## Question: does a 1 T magnet beat buoyancy in my nickel plating cell?

I plate nickel on a vertical strip of wafer that carries a conducting seed layer. A counter electrode of the same size faces it across a wide gap. The two plates form a duct whose top and bottom open into a large tank, and the side walls insulate. A horizontal magnetic field lies parallel to the plates, so that the Lorentz force on the electrolyte points upwards. The liquid depleted of nickel at the cathode also rises.

Data of the cell:

| Quantity | Value |
|---|---|
| plate height $L$ | 100 mm |
| plate width $w$ | 50 mm |
| gap $d$ | 40 mm |
| bulk Ni²⁺ concentration $c$ | 100 mol/m³ |
| magnetic field $B$ | 1 T |
| limiting current with the magnet off | 0.3 A |

For the bath I use a model electrolyte with assumed properties: diffusion coefficient $D$ = 7 × 10⁻¹⁰ m²/s, kinematic viscosity $\nu$ = 10⁻⁶ m²/s and density $\rho$ = 1050 kg/m³. An inert salt in excess carries the migration current, and the whole cathode current reduces Ni²⁺ with $n=2$ electrons per ion.

1. What limiting current density would the magnetic flow give by itself at this field?
2. At which field does it equal the limiting current density that buoyancy gives?
3. What happens to both currents, and to that field, if I double $c$?
4. How do the formula and the current density change if I narrow the gap to $h$ = 1.5 mm, so that viscosity holds the flow back, with buoyancy left out?

## Answer

The current drives the flow, and the flow supplies the ions that carry the current. The limiting current therefore appears on both sides of its own equation. The plan is to find the velocity from the current, then the current from the velocity, and to solve the two together.

### Conventions and premises

Let $x$ point upwards along the cathode from its lower edge, let $y$ point from the cathode into the liquid, and let $\hat z=\hat x\times\hat y$. I write $j(x)>0$ for the magnitude of the local cathodic current density and $\bar j$ for its average over the height. The current in the liquid runs towards the cathode, $\mathbf j=-j\,\hat y$. With $\mathbf B=-B\,\hat z$ the force per volume is

$$\mathbf j\times\mathbf B=jB\,\hat x ,$$

which points upwards.

The premises are:

- The flow is steady, laminar and two-dimensional, and $B$ is uniform.
- The current crosses the gap straight, with the same $j(x)$ at every $y$.
- The concentration is zero at the cathode and $c$ in the bulk.
- The pressure $p$ is counted without its hydrostatic part, and the tank is at $p=0$.
- In the wide gap, the friction at the plates is left out of the balance that sets the velocity. Its size is computed below.

### Step 1: velocity from current

In the wide gap the core of the liquid moves with a uniform speed $U$. Liquid drawn from rest in the tank enters the duct at the pressure $-\tfrac12\rho U^2$, by Bernoulli's theorem. It leaves as a jet at $p=0$. Since the core does not accelerate inside the duct, the pressure gradient balances the Lorentz force at each height:

$$\frac{dp}{dx}=B\,j(x).$$

Integration from $x=0$ to $L$ gives

$$\tfrac12\rho U^2=B\,\bar j\,L,\qquad U=\sqrt{\frac{2B\bar jL}{\rho}} .$$

This is the inertial balance $\rho U^2\sim jBL$ with its factor.

The pressure gradient also cancels the Lorentz force inside the boundary layer, because neither depends on $y$. The layer at the cathode is then the Blasius layer of a flat plate in a uniform stream.

### Step 2: shear at the cathode

With $\eta=y\sqrt{U/(\nu x)}$ and $u=Uf'(\eta)$, the Blasius problem reads

$$f'''+\tfrac12 ff''=0,\qquad f(0)=f'(0)=0,\qquad f'(\infty)=1 .$$

We need $a=f''(0)$. Put $f(\eta)=a^{1/3}g(a^{1/3}\eta)$. Then $g$ obeys the same differential equation with $g(0)=g'(0)=0$ and $g''(0)=1$, and the condition at infinity gives $a=[g'(\infty)]^{-3/2}$.

I sum the power series of $g$ up to the argument 2. Beyond that point,

$$g''(2+t)=g''(2)\,\exp\!\left(-\tfrac12\int_0^t g(2+s)\,ds\right),$$

with $g$ in the exponent expanded about 2. Integrating $g''$ over $t$ yields $g'(\infty)$ = 2.085 and $a$ = 0.3321.

Close to the wall the velocity is $u=\gamma y$, with the shear rate

$$\gamma(x)=a\,\frac{U^{3/2}}{\nu^{1/2}x^{1/2}} .$$

### Step 3: current from velocity

Continuity supplies the velocity normal to the plate, $v=-\tfrac12\gamma' y^2$, where the prime on $\gamma$ means $d/dx$. Let $C(x,y)$ be the local concentration. Without diffusion along the plate,

$$\gamma y\,\frac{\partial C}{\partial x}-\tfrac12\gamma' y^2\,\frac{\partial C}{\partial y}=D\,\frac{\partial^2 C}{\partial y^2}.$$

Try a profile of fixed shape, $C=c\,\Phi(\zeta)$ with $\zeta=y/\delta(x)$. The equation becomes

$$\Phi''=-\zeta^2\Phi'\;\frac{\delta^2}{D}\left(\gamma\delta'+\tfrac12\gamma'\delta\right).$$

We are free to fix the scale $\delta$ so that the factor behind $\zeta^2\Phi'$ equals 3. Then $\Phi'\propto e^{-\zeta^3}$, and the conditions $\Phi(0)=0$ and $\Phi(\infty)=1$ give

$$\Phi'(0)=\frac{1}{\int_0^\infty e^{-\zeta^3}d\zeta}=\frac1{\Gamma(4/3)} .$$

The condition on $\delta$ can be written as $\frac{d}{dx}(\gamma^{1/2}\delta)^3=9D\gamma^{1/2}$. With $\gamma^{1/2}\delta=0$ at the lower edge,

$$\delta^3=9D\,\gamma^{-3/2}\int_0^x\gamma^{1/2}\,dx' .$$

For the Blasius shear, $\gamma\propto x^{-1/2}$, this gives

$$\delta^3=\frac{12\,D\,\nu^{1/2}x^{3/2}}{a\,U^{3/2}} .$$

The local limiting current density is $j(x)=nFDc/[\Gamma(4/3)\,\delta(x)]$. It falls as $x^{-1/2}$, so its average over the plate is twice its value at $x=L$. Now define

$$j_D=\frac{nFDc}{L},\qquad Re=\frac{UL}{\nu},\qquad Sc=\frac{\nu}{D}.$$

The result is

$$\frac{\bar j}{j_D}=k\,Sc^{1/3}Re^{1/2},\qquad k=\frac{2}{\Gamma(4/3)}\left(\frac{a}{12}\right)^{1/3},$$

with $k$ = 0.677.

### Step 4: close the loop

Step 1 gives the Reynolds number in terms of the current:

$$Re^2=\frac{2B\bar jL^3}{\rho\nu^2}=\Pi\,\frac{\bar j}{j_D},\qquad \Pi=\frac{2Bj_DL^3}{\rho\nu^2}.$$

The group $\Pi$ has no dimension. In SI units, $Bj_DL^3$ has the unit T·A·m = N, and so has $\rho\nu^2$. Insert $Re^{1/2}=(\Pi\,\bar j/j_D)^{1/4}$ into the result of step 3 and divide by $(\bar j/j_D)^{1/4}$, which selects the solution with a non-zero current:

$$\left(\frac{\bar j}{j_D}\right)^{3/4}=k\,Sc^{1/3}\,\Pi^{1/4}
\quad\Longrightarrow\quad
\boxed{\;\bar j=j_D\,k^{4/3}\,Sc^{4/9}\,\Pi^{1/3}\;}$$

Since $j_D\propto c$ and $\Pi\propto Bc$,

$$\bar j\propto B^{1/3}c^{4/3}.$$

The exponent of $c$ exceeds 1 because a richer bath carries more current, which stirs the bath harder. An eightfold field is needed to double the current.

### Part 1: numbers at the working field

- Diffusion scale: $j_D=nFDc/L$ = 0.135 A/m².
- Schmidt number: $Sc=\nu/D$ = 1430.
- Driving group: $\Pi$ = 2.57 × 10⁵.
- Ratio: $\bar j/j_D$ = 955.

The magnetic limiting current density is therefore

**$\bar j_M$ = 129 A/m²**, or 0.645 A on the whole plate.

The speed that goes with it is $U$ = 0.157 m/s, and $Re$ = 1.57 × 10⁴.

Two premises can now be checked with the formulas above.

**Friction.** The drag of both plates, per unit width, is $2\rho\nu\int_0^L\gamma\,dx=4a\rho U^2L/\sqrt{Re}$. The driving force per unit width is $B\bar jLd=\tfrac12\rho U^2d$. Their ratio is

$$\frac{8aL}{d\sqrt{Re}},$$

which is 5.30 percent here. The velocity is set mainly by inertia.

**Linear velocity profile.** The Blasius series starts as $f'=a\eta-a^2\eta^4/48$. At $y=\delta$ we have $\eta^3=12/(a\,Sc)$, so the second term is the fraction $1/(4Sc)$ = 1.75 × 10⁻⁴ of the first. The profile is close to linear across the diffusion layer.

### Part 2: the field at which buoyancy is matched

The reading with the magnet off gives the buoyant limiting current density directly:

$$\bar j_b=\frac{I_{\text{off}}}{wL},$$

which is 60.0 A/m². At the working field, the magnetic flow by itself would give 2.15 times as much.

I define the crossover field $B^*$ by $\bar j_M(B^*)=\bar j_b$, with each mechanism acting alone. From $\bar j_M\propto B^{1/3}$,

$$B^*=B\left(\frac{\bar j_b}{\bar j_M}\right)^3 .$$

**$B^*$ = 0.101 T.**

The comparison at three fields reads:

| Field (T) | $\bar j_M$ (A/m²) | $\bar j_b$ (A/m²) | Larger of the two |
|---|---|---|---|
| 0.05 | 47.5 | 60.0 | buoyancy |
| 0.2 | 75.5 | 60.0 | magnetic flow |
| 1 | 129 | 60.0 | magnetic flow |

So your magnet does beat buoyancy in this model, in the sense that its separate limiting current is the larger one. The two values must not be added to get the current with both mechanisms present: both flows pass through the same diffusion layer, and the transport is not linear in the velocity.

The crossover condition $\bar j_M(B^*)=\bar j_b$ is shown in the figure, which plots both limiting current densities against the field on logarithmic axes, for the wide gap with $c$ = 100 mol/m³ and $L$ = 100 mm. The magnetic value rises as a straight line of slope 1/3 and meets the constant buoyant value at $B^*$ = 0.101 T. Buoyancy gives the larger current to the left of this field, and the magnetic flow to the right.

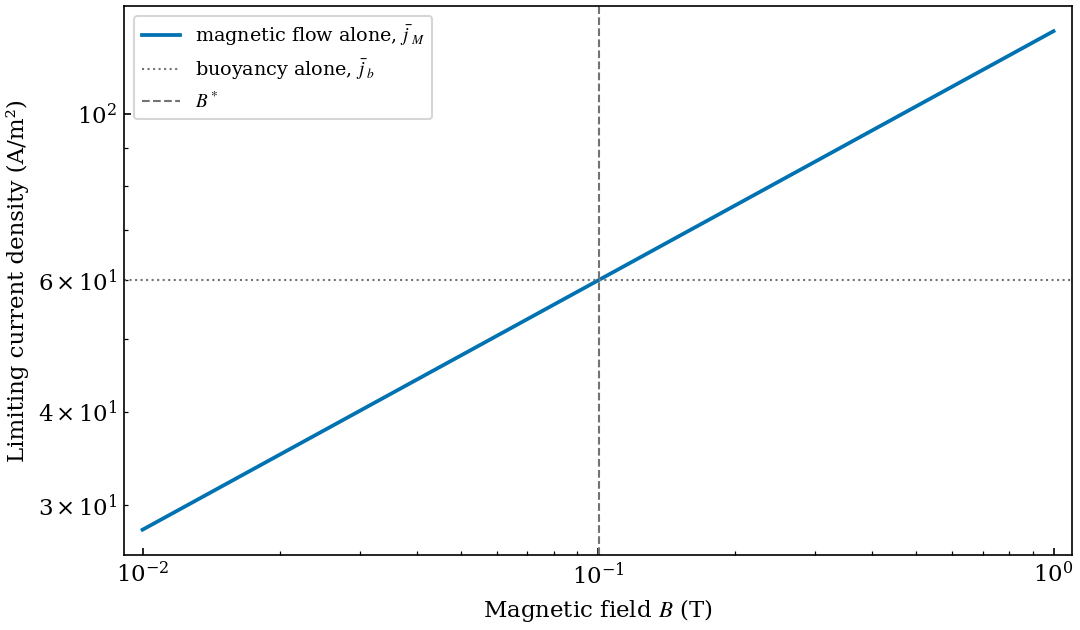

### Part 3: twice the concentration

For buoyancy we need its power of $c$. Take a density deficit $\rho\beta c$ at the cathode, with a constant $\beta$, and a rising flow held back by viscosity within the diffusion layer of thickness $\delta_b$. With the gravitational acceleration $g_0$ and the speed $U_b$, the force balance and the balance of convection with diffusion are

$$\frac{\nu U_b}{\delta_b^2}\sim g_0\beta c,\qquad \frac{U_b}{L}\sim\frac{D}{\delta_b^2}.$$

Eliminating $U_b$ gives

$$\delta_b\sim\left(\frac{\nu DL}{g_0\beta c}\right)^{1/4},\qquad \bar j_b\sim\frac{nFDc}{\delta_b}\propto c^{5/4}.$$

The unknown factor in this estimate drops out, because the reading fixes $\bar j_b$ at your present concentration. The crossover field then varies as

$$B^*\propto\left(\frac{c^{5/4}}{c^{1/3}\,c}\right)^3=c^{-1/4}.$$

Keeping $D$, $\nu$ and $\rho$ fixed and doubling $c$:

- The magnetic value grows by $2^{4/3}$ = 2.52, to 325 A/m².
- The buoyant value grows by $2^{5/4}$ = 2.38, to 143 A/m².
- The crossover field falls by the factor $2^{-1/4}$ = 0.841, to 0.0845 T.

A richer bath thus shifts the competition slightly towards the magnetic flow.

### Part 4: the narrow gap

Now let viscosity balance the Lorentz force, and leave out the entrance region and the kinetic energy of the jet. In a fully developed flow the net drive $Bj(x)-dp/dx$ is the same at all heights. Both ends are at $p=0$, so this drive equals $B\bar j$. The velocity profile between the plates follows from $\rho\nu\,u''=-B\bar j$:

$$u=\frac{B\bar j}{2\rho\nu}\,y(h-y),\qquad \gamma=\frac{B\bar jh}{2\rho\nu}.$$

The mean speed is $V=B\bar jh^2/(12\rho\nu)$.

The shear rate is now constant along the plate, and the general formula of step 3 gives $\delta^3=9Dx/\gamma$. The local current density falls as $x^{-1/3}$, and its average is $3/2$ times its value at $x=L$:

$$\frac{\bar j}{j_D}=K\left(\frac{\gamma L^2}{D}\right)^{1/3},\qquad K=\frac{3}{2\cdot 9^{1/3}\,\Gamma(4/3)},$$

with $K$ = 0.808. Insert $\gamma$ and collect the constants in a second dimensionless group:

$$\Lambda=\frac{Bj_DhL^2}{2\rho\nu D},\qquad
\frac{\bar j}{j_D}=K\left(\Lambda\frac{\bar j}{j_D}\right)^{1/3}
\quad\Longrightarrow\quad
\boxed{\;\bar j=j_D\,K^{3/2}\Lambda^{1/2}\;}$$

Because $\Lambda\propto Bc$, the scaling is

$$\bar j\propto B^{1/2}c^{3/2}$$

at a fixed gap $h$.

For your narrow gap, $\Lambda$ = 1.38 × 10⁶ and

**$\bar j$ = 115 A/m²**, with a mean speed $V$ = 20.6 mm/s.

Two checks again:

- The dynamic pressure $\tfrac12\rho V^2$ is 1.93 percent of the driving pressure $B\bar jL$, so the balance is a viscous one.
- At $y=\delta(L)$ the parabola lies below its wall tangent by the fraction $\delta/h$, which is 13.1 percent. The linear profile used for the transport is therefore cruder here than in the wide gap.

### Summary

| Balance of the Lorentz force | Transport law | Limiting current density |
|---|---|---|
| inertia, wide gap | $\bar j\propto c\,U^{1/2}$ with $U\propto(B\bar j)^{1/2}$ | $\propto B^{1/3}c^{4/3}$ |
| viscosity, fixed narrow gap | $\bar j\propto c\,\gamma^{1/3}$ with $\gamma\propto B\bar j$ | $\propto B^{1/2}c^{3/2}$ |

In your wide cell the first line applies. The magnetic flow alone gives 129 A/m² at 1 T, buoyancy alone gives 60.0 A/m², and the two are equal at 0.101 T.